# Two charges and the factor of two between Poole–Frenkel and Schottky slopes

**Student:** An electron can leak through the oxide between two copper lines by leaving the metal (Schottky emission) or by leaving a trap in the oxide (Poole–Frenkel emission). The general statement is that a field $F$ lowers either barrier by $\beta\sqrt F$, with

$$\beta_S=\sqrt{\frac{q^3}{4\pi\varepsilon}},\qquad \beta_{PF}=2\beta_S. \tag{1}$$

But in both cases one positive elementary charge pulls the electron back. Why should the coefficients differ?

**Lecturer:** We can derive both from a model with two point charges, one coordinate and two energy levels. We use SI units, $q>0$ is the elementary charge, and $\beta\sqrt F$ is an energy. The applied field is uniform, has magnitude $F$, and pushes the electron toward larger values of the coordinate. The electron is a classical point charge at the conduction-band edge of a homogeneous, isotropic dielectric. The copper is an ideal conductor with a flat surface. The trap is a fixed point centre, neutral when filled and of charge $+q$ when empty. For now the trap is far from both lines, and the electron leaving one line feels no image in the other.

**Student:** The voltage is static, so shouldn't $\varepsilon$ be the static permittivity?

**Lecturer:** We take as a premise that the escape is fast compared with the motion of the ions and slow compared with the electronic polarisation. The ionic polarisation is then frozen during the escape, and the separating charges are screened by the high-frequency permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. The static permittivity also drops out of the applied field: between parallel planes a distance $L$ apart, at voltage $V$ and without net space charge, $F=V/L$ in any homogeneous dielectric.

## The pair of charges

**Lecturer:** Write $K=q^2/(4\pi\varepsilon)$. Put a charge $+q$ at the origin and the electron a distance $r$ away, in the direction in which the field pushes it. The energy of the pair is

$$W(r)=-\frac{K}{r}-qFr. \tag{2}$$

The zero of energy is the band edge at the origin without the Coulomb term. For the trap, $W$ is the potential energy of the escaping electron.

**Student:** That diverges at the origin. Where does the electron start?

**Lecturer:** In the first of our two levels, at energy $-E_0$, which replaces the divergence and is taken to be independent of the field. For the trap, $E_0$ is the trap depth $E_t$. For the metal, it is the height $\Phi$ of the band edge above the Fermi level. The second level is the pass, the maximum of the potential energy on the way out. At zero field the pass lies at energy zero, infinitely far away. In a field it lies at $-\Delta$, so the barrier is $E_0-\Delta$.

To find it, complete the square in (2):

$$W(r)=-2\sqrt{KqF}-\left(\sqrt{K/r}-\sqrt{qFr}\right)^2 .$$

The maximum is where the bracket vanishes, which gives

$$r_*=\sqrt{\frac{K}{qF}},\qquad \Delta_{PF}=2\sqrt{KqF}=\sqrt{\frac{q^3}{\pi\varepsilon}}\,\sqrt F. \tag{3}$$

## The same pair at a metal surface

**Student:** Then I can do the metal myself. An electron at distance $x$ from the surface has an image $+q$ at $-x$. Their separation is $2x$, so the energy is $-K/(2x)-qFx$. Completing the square gives a lowering $\sqrt{2KqF}$, and the ratio is $\sqrt2$, not two.

**Lecturer:** Your $-K/(2x)$ is the energy of an electron brought in from infinity toward a charge held fixed at $-x$. The image does not stay fixed: when the electron is at $y$, the image is at $-y$. The image construction gives the force at each position, $-K/(2y)^2$, and the potential energy follows by integrating that force. With the origin on the surface,

$$U_S(x)=-\int_x^\infty\frac{K}{4y^2}\,dy-qFx=-\frac{K}{4x}-qFx .$$

Comparison with (2) shows that

$$U_S(x)=\tfrac12\,W(2x). \tag{4}$$

The electron and its image form the same pair as the electron and the trap. When the separation grows by $dr$, however, the electron moves by $dr/2$ under the same total force, so the work done on it is half as large.

**Student:** So the metal's energy curve is the trap's curve, shrunk by two along both axes.

**Lecturer:** Yes, and its maximum therefore lies at half the distance and half the depth:

$$x_*=\frac{r_*}{2},\qquad \Delta_S=\frac{\Delta_{PF}}{2}=\sqrt{\frac{q^3}{4\pi\varepsilon}}\,\sqrt F. \tag{5}$$

Equations (3) and (5) reproduce both coefficients in (1). The ratio contains neither $F$ nor $\varepsilon$ nor $E_0$.

The potential energy of the electron is plotted against its distance from the trap or the metal, for $F$ = 0.100 V/nm and an assumed $\varepsilon_r$ = 2.1. The metal's pass lies at $x_*$ = 1.31 nm with $\Delta_S$ = 0.262 eV, and the trap's at $r_*$ = 2.62 nm with $\Delta_{PF}$ = 0.524 eV. Both maxima fall on the straight line $-2qFx$, so the pass that is twice as far out is also twice as deep.

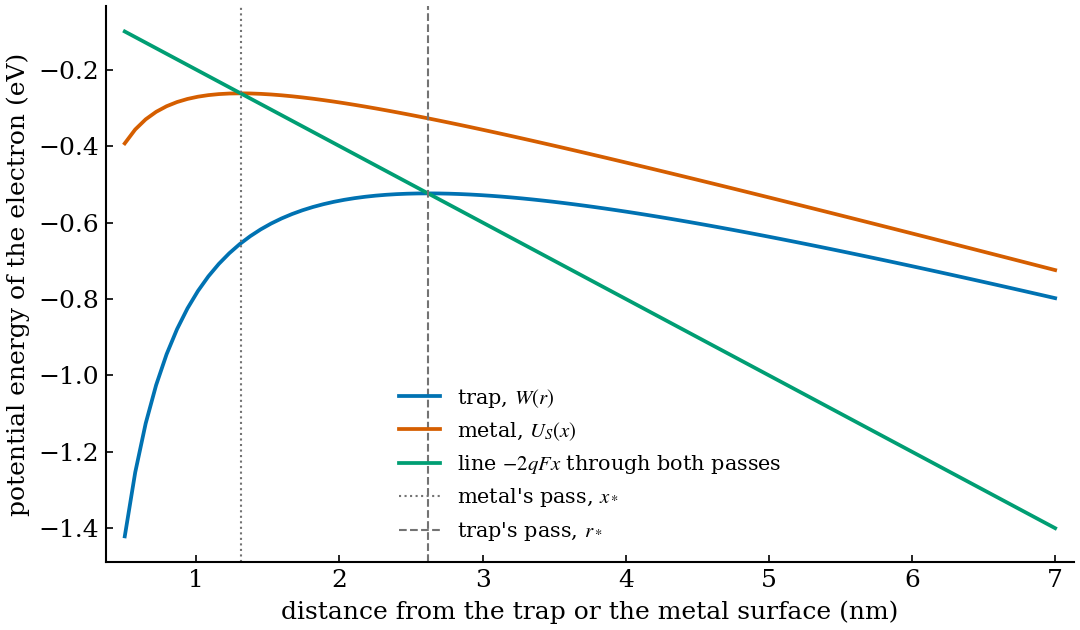

**Student:** I could make the model smaller still by putting the pass on a fixed site at distance $a$.

**Lecturer:** For the trap, that site lies at $-K/a-qFa$, which is linear in $F$. You would lose the square root, because it comes from the pass moving inward as the field grows. Differentiating (3) and (5) gives

$$\frac{d\Delta_{PF}}{dF}=qr_*,\qquad \frac{d\Delta_S}{dF}=qx_* .$$

The distance of the pass is the lever arm on which the field acts. Both arms shrink as $F^{-1/2}$, and at each field the trap's arm is twice the metal's.

## Slopes and numbers

**Student:** So far these are energies. Where is the slope?

**Lecturer:** It needs a premise about rates. Let escape be thermally activated over the pass, without tunnelling, with $E_0-\Delta\gg k_BT$ and an attempt frequency $\nu$ that does not depend on the field. At temperature $T$ the rate is

$$\Gamma=\nu\exp\left(-\frac{E_0-\beta\sqrt F}{k_BT}\right),\qquad s\equiv\frac{d\ln\Gamma}{d\sqrt F}=\frac{\beta}{k_BT}. \tag{6}$$

Hence $s_{PF}=2s_S$ at equal temperature. The enhancement over the zero-field rate is $G=\exp(\Delta/k_BT)$, so $G_{PF}=G_S^2$.

Take lines 50 nm apart at 300 K. For a model of the plasma-deposited SiO$_2$, assume $\varepsilon_r$ = 2.1, a trap depth of 1.2 eV and an electron affinity of 1.0 eV. The compiled work function of Cu(100) is 4.73 eV (listed by Patra, 2017). If we also assume that the vacuum levels align, $\Phi$ is the work function minus the affinity, 3.73 eV. The results that follow belong to this model oxide.

| $V$ (V) | $F$ (V/nm) | $x_*$ (nm) | $r_*$ (nm) | $\Delta_S$ (eV) | $\Delta_{PF}$ (eV) |
|---|---|---|---|---|---|
| 2.5 | 0.0500 | 1.85 | 3.70 | 0.185 | 0.370 |
| 5 | 0.100 | 1.31 | 2.62 | 0.262 | 0.524 |
| 10 | 0.200 | 0.926 | 1.85 | 0.370 | 0.741 |

The coefficients are $\beta_S$ = 0.828 and $\beta_{PF}$ = 1.66, both in eV (nm/V)$^{1/2}$. The slopes are $s_S$ = 32.0 and $s_{PF}$ = 64.1, both in (nm/V)$^{1/2}$. In the middle row the field multiplies the metal's rate by 2.5 × 10⁴ and the trap's by 6.3 × 10⁸.

**Student:** The metal's lowering in the last row equals the trap's in the first.

**Lecturer:** That follows from the square root: the metal needs four times the field to make up the factor of two. Even in the last row the remaining barriers are 130 $k_BT$ for the metal and 17.8 $k_BT$ for the trap, so the premise of a high barrier holds throughout the table.

## Comparison with the general statement

**Student:** Equation (1) is meant for three dimensions, and you confined the electron to a line. Couldn't it find a lower pass sideways?

**Lecturer:** At the flat metal the energy does not depend on the lateral coordinates, so every way out crosses the plane $x=x_*$ at energy $-\Delta_S$. For the trap, let $\theta$ be the angle from the direction of the applied force. The energy is $-K/r-qFr\cos\theta$, and on the sphere $r=r_*$ it equals

$$-\tfrac12\Delta_{PF}\,(1+\cos\theta)\ \ge\ -\Delta_{PF}.$$

Every escape path crosses that sphere, so none has its highest point below $-\Delta_{PF}$. The path along the axis attains this bound. The one-coordinate model thus gives the lowest pass of the three-dimensional problem.

**Student:** Does the factor survive if the trap has another charge?

**Lecturer:** The completed square shows that any energy $-A/x-qFx$ with $A>0$ has its maximum at $-2\sqrt{AqF}$. The metal has $A=K/4$. A centre of charge $Zq$ when empty has $A=ZK$, so the ratio of lowerings is $2\sqrt Z$. The factor of two in (1) is the case $Z=1$, with the same $\varepsilon$ in both mechanisms.

**Student:** You also dropped the images in the second copper line, and a trap between the lines has images in both.

**Lecturer:** We can compute their effect to leading order in $r_*/L$. The pair is a dipole of moment $p=qr$ normal to the planes. Repeated reflection produces a chain of equal, parallel dipoles with some period $D$. For a trap midway between the lines, $D=L$. For the electron and its first image, which are centred on one surface, $D=2L$.

A dipole at distance $jD$ along the axis contributes a field $2p/[4\pi\varepsilon(jD)^3]$, and there are two for each $j\ge1$. The energy of $p$ in the total field is minus their product, times $\tfrac12$ because that field is induced by $p$ itself:

$$\delta W=-\frac12\cdot2\sum_{j=1}^\infty\frac{2Kr^2}{(jD)^3}=-\frac{2\zeta(3)Kr^2}{D^3}.$$

Here $\zeta$ is the Riemann zeta function. For the metal this term is halved along with the rest of $W$, as in (4). The filled trap is neutral and has no image, so its starting level stays put.

To first order, the pass shifts by $\delta W(r_*)$. Since $K/r_*=\tfrac12\Delta_{PF}$, each lowering grows by the fraction $\zeta(3)(r_*/D)^3$, and

$$\frac{\Delta_{PF}}{\Delta_S}\simeq2\left[1+\frac78\,\zeta(3)\left(\frac{r_*}{L}\right)^3\right].$$

In the middle row of the table this ratio exceeds two by 3.0 × 10⁻⁴. Equation (1) is the limit $r_*/L\to0$.

## From rates to currents

**Student:** Leakage is a current, though. Does the factor of two carry over from the rates?

**Lecturer:** For the metal, suppose that every electron crossing the pass is collected. The current density $J_S$ is then proportional to $\Gamma$, and $\ln J_S$ against $\sqrt F$ has slope $s_S$.

For the traps we must count the recaptured electrons too. Take a uniform, neutral bulk with dilute traps of density $N_t$, fixed negative compensating charges of density $N_c<N_t$, and free electrons of density $n$. Neutrality makes the density of empty traps $N_c+n$, which leaves $N_t-N_c-n$ filled. With a field-independent capture coefficient $C$, the steady state obeys

$$\Gamma\,(N_t-N_c-n)=C\,n\,(N_c+n).$$

Taking the logarithmic derivative gives

$$g\equiv\frac{d\ln n}{d\ln\Gamma}=\left[1+\frac{n}{N_c+n}+\frac{n}{N_t-N_c-n}\right]^{-1}.$$

With a constant mobility $\mu$, the drift current density is $J_{PF}=q\mu nF$, so

$$\frac{d\ln(J_{PF}/F)}{d\sqrt F}=g\,s_{PF}=2g\,s_S. \tag{7}$$

**Student:** Then the two can disappear. With $N_c=0$ and $n\ll N_t$, I get $g\to\tfrac12$, and the traps give the Schottky slope.

**Lecturer:** Correct. In that limit each free electron leaves one empty trap, capture goes as $n^2$, and $n\propto\sqrt\Gamma$. The barrier is still lowered by $2\beta_S\sqrt F$, but the current responds to half of that lowering. A slope equal to $s_S$ therefore does not by itself identify emission from the metal.

In the compensated limit, $n\ll N_c$ and $n\ll N_t-N_c$, the numbers of filled and empty traps are fixed and $g\to1$. Then $\ln(J_{PF}/F)$ rises with twice the slope of $\ln J_S$. Because $\beta\propto\varepsilon^{-1/2}$, reading that slope with the Schottky formula would return $\varepsilon_r/4$, which is 0.525 for our model oxide.

The factor of two between the lowerings thus follows from $U_S(x)=\tfrac12W(2x)$, for a singly charged trap and a flat conductor in the same dielectric. It passes to the rates when the attempt frequencies are independent of the field, and to the current slopes when, under the premises of (7), compensation fixes the occupation of the traps.